Dear Karin,

If the Fermi energy of a ferromagnetic crystal lies in a gap of one spin channel, the spin moment per primitive cell is a whole number of Bohr magnetons, and counting electrons and orbitals gives that number. Here is the full argument, with zincblende CrAs and rutile CrO2 as the two cases, and a worked model of CrAs at the end.

1. PREMISES AND CONVENTIONS

(a) The crystal is periodic, stoichiometric and neutral. Its primitive cell contains Z valence electrons.

(b) The electrons are treated in a collinear mean field without spin-orbit coupling. The effective one-electron Hamiltonian then splits into two periodic parts, H↑ and H↓, which depend on the state through its one-electron density matrix. At temperature T = 0 all levels below the Fermi energy EF are filled and all levels above it are empty.

(c) EF lies inside a gap of the ↓ channel. With Ev the highest filled and Ec the lowest empty ↓ level over the whole Brillouin zone, this means Ev < EF < Ec.

The arrows give the direction of the electron's magnetic moment, not of its spin angular momentum. With g = 2, an ↑ electron contributes +1 and a ↓ electron −1 to the spin moment M, which I measure in Bohr magnetons μB per primitive cell. I call ↓ the minority channel; it holds fewer electrons when M comes out positive.

2. WHY THE MOMENT IS AN INTEGER

Take a crystal of N primitive cells with periodic boundary conditions. There are N allowed wave vectors k, and each band of one spin channel has one state at each of them. A filled band of one spin therefore holds exactly one electron per cell.

The levels of H↓ are continuous functions of k. The number of them below EF could change from one k to another only if a level crossed EF, and premise (c) forbids this. The number is thus the same integer at every k; call it N↓. The ↓ channel holds N↓ electrons per cell.

Neutrality fixes the rest. The ↑ channel holds

N↑ = Z − N↓

electrons per cell, which is an integer even if several ↑ bands are partly filled. The moment is

M = N↑ − N↓ = Z − 2 N↓.   (1)

The choice of which closed core shells to count does not matter: each extra core orbital adds 2 to Z and 1 to N↓, so M stays the same.

Two tasks remain. We must find N↓ for each structure, and we must find how M responds to a field.

3. A COUNTING LEMMA

Since N↓ is the same at every k, one convenient k is enough to count it. A lemma also tells us when hybridisation leaves the count alone.

Write H↓(k) as a finite Hermitian matrix in orthonormal orbitals. Split the orbital space into two orthogonal parts, P with p dimensions and Q with q dimensions. Suppose the expectation value of H↓(k) is at most a for every normalised vector in P and at least b for every normalised vector in Q, with a < b. Then H↓(k) has exactly p eigenvalues at or below a and exactly q at or above b, whatever the matrix elements between P and Q.

Proof. By the Courant-Fischer theorem, the p-th lowest eigenvalue is the minimum, over all p-dimensional subspaces, of the largest expectation value within the subspace. The subspace P gives at most a, so at least p eigenvalues are at or below a. The same argument from the top, applied to Q, shows that at least q eigenvalues are at or above b. There are p + q eigenvalues in total, so both statements hold with "exactly".

If a and b can be chosen independently of k, the region between a and b is a gap of the whole channel. Hybridisation between P and Q mixes the character of the bands, but it moves none of them across this gap.

The orbital basis below consists of the s and p orbitals of the main-group atoms and the d orbitals of the metal atoms. Outer s and p orbitals of the metals can be added to Q without changing N↓ wherever the condition of the lemma still holds.

4. ZINCBLENDE: M = Z − 8

Each atom sits at a site of tetrahedral symmetry Td. At k = 0 the Bloch sum of an orbital over its sublattice transforms under Td as the orbital itself does:

anion s: a1 (1 state)
anion p: t2 (3 states)
metal d: e (2 states) and t2 (3 states)

Levels of different symmetry do not mix. The anion p and metal t2 orbitals form a bonding and an antibonding triplet. The e doublet has no partner in this basis and stays nonbonding.

The premise for this class is that the minority gap lies above the a1 level and the bonding t2 triplet, and below the e doublet and the antibonding triplet. Then N↓ = 1 + 3 = 4, and equation (1) gives

M = Z − 8.   (2)

The lemma supplies a sufficient condition at all k: take the four anion orbitals as P and the metal d orbitals as Q.

For CrAs I count 6 valence electrons on Cr (3d and 4s) and 5 on As (4s and 4p), so Z = 11 and M = 3, provided the minority gap lies where the premise puts it.

5. HALF HEUSLER: M = Z − 18

The half-Heusler cell contains two metal atoms, X and Y, and one main-group atom. All three sites have symmetry Td. At k = 0 the levels sort as follows:

a1: main-group s. This is one level, and it is filled: 1 state.
t2: main-group p, X d, Y d. These give three triplets, the lower two filled: 6 states.
e: X d, Y d. These give two doublets, the lower one filled: 2 states.

The stated filling is the premise: the gap separates the bonding from the antibonding combinations of the X and Y d orbitals. The sum is N↓ = 1 + 6 + 2 = 9, hence

M = Z − 18.   (3)

A sufficient condition at all k again follows from the lemma. If X is the metal with the lower d levels, take the main-group orbitals and the X d orbitals as P (4 + 5 = 9 dimensions) and the Y d orbitals as Q.

6. FULL HEUSLER: M = Z − 24

The full-Heusler cell contains two X atoms, one Y atom and one main-group atom. The Y and main-group sites have the full cubic symmetry Oh. The two X sites have symmetry Td and are exchanged by inversion.

At k = 0, form the sum and the difference of equal d orbitals on the two X sublattices. The sum is even under inversion and transforms as eg + t2g. The difference acquires an additional sign −1 under every operation that exchanges the sublattices. That sign is itself the representation a2u, and multiplication gives eg × a2u = eu and t2g × a2u = t1u. The levels therefore sort as follows:

a1g: main-group s. Filled: 1 state.
t1u: main-group p and the odd X combination. Both triplets filled: 6 states.
t2g: even X combination and Y d. Lower triplet filled: 3 states.
eg: even X combination and Y d. Lower doublet filled: 2 states.
eu: odd X combination. Empty.

With this filling as the premise, N↓ = 1 + 6 + 3 + 2 = 12 and

M = Z − 24.   (4)

The delicate point is that the upper t1u triplet must lie below the eu doublet, although both contain odd X combinations. Here is a condition for it. Let all X d orbitals have the same on-site energy, and keep hopping between nearest X atoms. Each X atom has six such neighbours along the cubic axes, all on the other X sublattice. In a bond's own frame the d orbitals couple by Vσ (one orbital), Vπ (two) and Vδ (two).

For a bond along z, the e pair contains one σ and one δ orbital, while the t2 triplet contains two π and one δ orbital. Summed over the six bonds, the hopping matrix has cubic symmetry, so within each set it is a multiple of the unit matrix, and that multiple is the trace divided by the dimension:

e: 6 (Vσ + Vδ)/2 = 3 (Vσ + Vδ)
t2: 6 (2Vπ + Vδ)/3 = 4Vπ + 2Vδ

In the odd combinations the neighbour carries the opposite sign, so these sums enter the energy with a minus sign. Before any mixing with the main-group p orbitals, the eu level thus lies above the t1u level by

D = 4Vπ − 3Vσ − Vδ.   (5)

This is positive for Vσ < 0, Vπ > 0 and Vδ ≤ 0, the signs I assume here.

Mixing with the main-group p triplet works against this order. Let that triplet lie an energy δ > 0 below the odd X triplet, and let w be their coupling. The two-level formula raises the upper triplet by √(δ²/4 + w²) − δ/2. The triplet stays below eu if this rise is less than D, which rearranges to

w² < D (D + δ).   (6)

Condition (6) secures the order of these two levels at k = 0. The rule (4) also needs the other levels placed as listed and, by premise (c), a gap that stays open over the whole zone.

7. RUTILE CrO2: COUNT THE WHOLE CELL

The primitive rutile cell contains two formula units, Cr2O4. With 6 valence electrons on each Cr and 6 on each O (2s and 2p), Z = 2 (6 + 2 × 6) = 36.

Take the s and p orbitals of the four oxygen atoms as P, which has 4 × 4 = 16 dimensions, and the ten Cr d orbitals as Q. If the minority channel satisfies the lemma with this split and EF lies in the resulting gap, then N↓ = 16 and

M = 36 − 32 = 4 per cell, that is, 2 per formula unit.

Equation (1) by itself promises an integer per primitive cell. Here Z is even, so M is even, and the moment per formula unit is an integer too.

8. WHY THE LONGITUDINAL SUSCEPTIBILITY VANISHES AT T = 0

Apply a uniform field B along the moment, and let it act on the spins alone. Every ↑ level shifts by −μB B and every ↓ level by +μB B, while the eigenfunctions stay as they were.

Try the zero-field density matrix as the solution in the field. It produces the same mean field as before, so the levels are the old ones plus the Zeeman shifts. The ↑ occupation is unchanged if the Fermi energy moves along with the ↑ levels, to EF − μB B. The ↓ occupation is unchanged as long as this new Fermi energy still lies in the shifted ↓ gap:

Ev + μB B < EF − μB B < Ec + μB B.

Solved for B, this reads

−(Ec − EF)/(2μB) < B < (EF − Ev)/(2μB).   (7)

By premise (c), this interval contains B = 0 in its interior. Throughout it the old density matrix remains a self-consistent solution, with the same M. On this branch of solutions

χ∥ = μB ∂M/∂B = 0 at T = 0.   (8)

Exchange enhancement does not alter this, because the density matrix does not change and there is nothing to enhance.

The same conclusion can be read from the densities of states. Let D↑ and D↓ be those at EF, per cell and spin, and let h = μB B be a small shift of otherwise rigid levels. Then

δn↑ = D↑ (δμ + h),   δn↓ = D↓ (δμ − h),

where δμ is the change of the Fermi energy. Conservation of charge, δn↑ + δn↓ = 0, gives δμ = −h (D↑ − D↓)/(D↑ + D↓), and therefore

δM = δn↑ − δn↓ = 4 D↑ D↓ h/(D↑ + D↓).   (9)

To change M at fixed charge, electrons must pass from one spin channel to the other, and both channels must have states at EF. In a half-metal D↓ = 0, so δM = 0 however large D↑ may be.

9. NUMERICAL ILLUSTRATION: A MODEL OF ZINCBLENDE CrAs

In this last section I do not postulate that EF lies in the minority gap; I derive it from a set of levels. All energies below are assumed parameters of a model, so the results belong to the model.

Measure energies from the As p level. The As s level lies 9 eV below it. The Cr d level lies at ε↑ = 2 eV for majority spin and, with an exchange splitting of 3 eV, at ε↓ = 5.0 eV for minority spin. Hopping connects nearest neighbours, with bond-frame couplings Vs = 0.4 eV (s to d, σ), Vσ = −0.5 eV (p to d, σ) and Vπ = 0.25 eV (p to d, π).

Step 1, the minority channel. The As orbitals (P) have energies up to 0, and the Cr d orbitals (Q) have energy ε↓. The lemma gives, at every k, four levels at or below 0 and five at or above ε↓.

Step 2, the majority channel. The lemma also applies here, because ε↑ > 0: four levels lie at or below 0 and five at or above ε↑. We need an upper limit for these five. The coupling matrix between As and Cr orbitals is a sum over four bonds with phase factors of modulus 1, so its norm is at most four times the norm v of one bond. In the bond frame, the s and pσ orbitals both couple to the same dσ orbital, which gives the norm

v = √(Vs² + Vσ²) = 0.640 eV,

larger than |Vπ|. A normalised state with weight cos²θ on As and sin²θ on Cr has an energy of at most ε↑ sin²θ + 8v sinθ cosθ. Maximising over θ gives the upper limit

Etop = ε↑/2 + √(ε↑²/4 + 16v²) = 3.75 eV.

Step 3, the filling. Since Etop < ε↓, the order of the levels is settled. Of the 11 valence electrons, eight fill the As-like bands of both spins. The remaining three enter the five Cr-like majority bands, all of which lie below the Cr-like minority bands. Hence N↓ = 4, N↑ = 7, and EF lies between ε↑ and Etop, inside the minority gap. The moment is

M = 11 − 8 = 3 μB per cell.

Step 4, the gap at k = 0. The Slater-Koster element between p_x and d_yz is lmn (√3 Vσ − 2Vπ), with l, m, n the direction cosines of the bond. The four bonds each have lmn = 1/(3√3), so the t2 coupling is t = 4 (√3 Vσ − 2Vπ)/(3√3), of magnitude 1.05 eV. The bonding minority triplet lies at ε↓/2 − √(ε↓²/4 + t²) = −0.212 eV, and the empty e doublet stays at ε↓. The minority gap at k = 0 is 5.21 eV.

Step 5, the field range. From the bounds above, EF − Ev is at least ε↑ and Ec − EF is at least ε↓ − Etop = 1.25 eV. The second bound is the smaller one. By (7), M keeps its value for fields of either sign up to at least

(ε↓ − Etop)/(2μB) = 1.08 × 10⁴ T.

Within this model, then, the moment is 3 μB per cell and its longitudinal spin susceptibility at T = 0 is zero.

How strong may the hopping Vσ become before Etop < ε↓ no longer settles the order of the levels? The plot shows Etop, ε↓ and the upper majority triplet at k = 0 against |Vσ|, with ε↑ = 2 eV, ε↓ = 5.0 eV, Vs = 0.4 eV and Vπ = 0.25 eV held fixed. The limit reaches ε↓ at |Vσ| = 0.882 eV, above the assumed 0.5 eV, while the triplet itself stays below ε↓ over the whole range shown; the crossing therefore ends the guarantee given by the limit, but does not by itself bring this triplet up to ε↓.

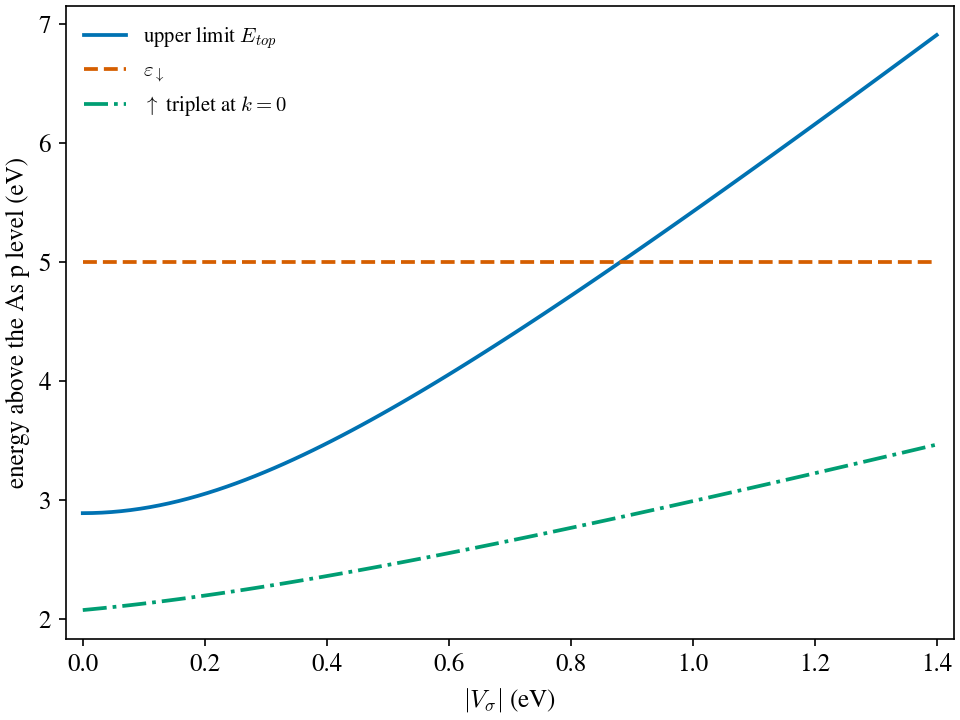

With best regards,
Martin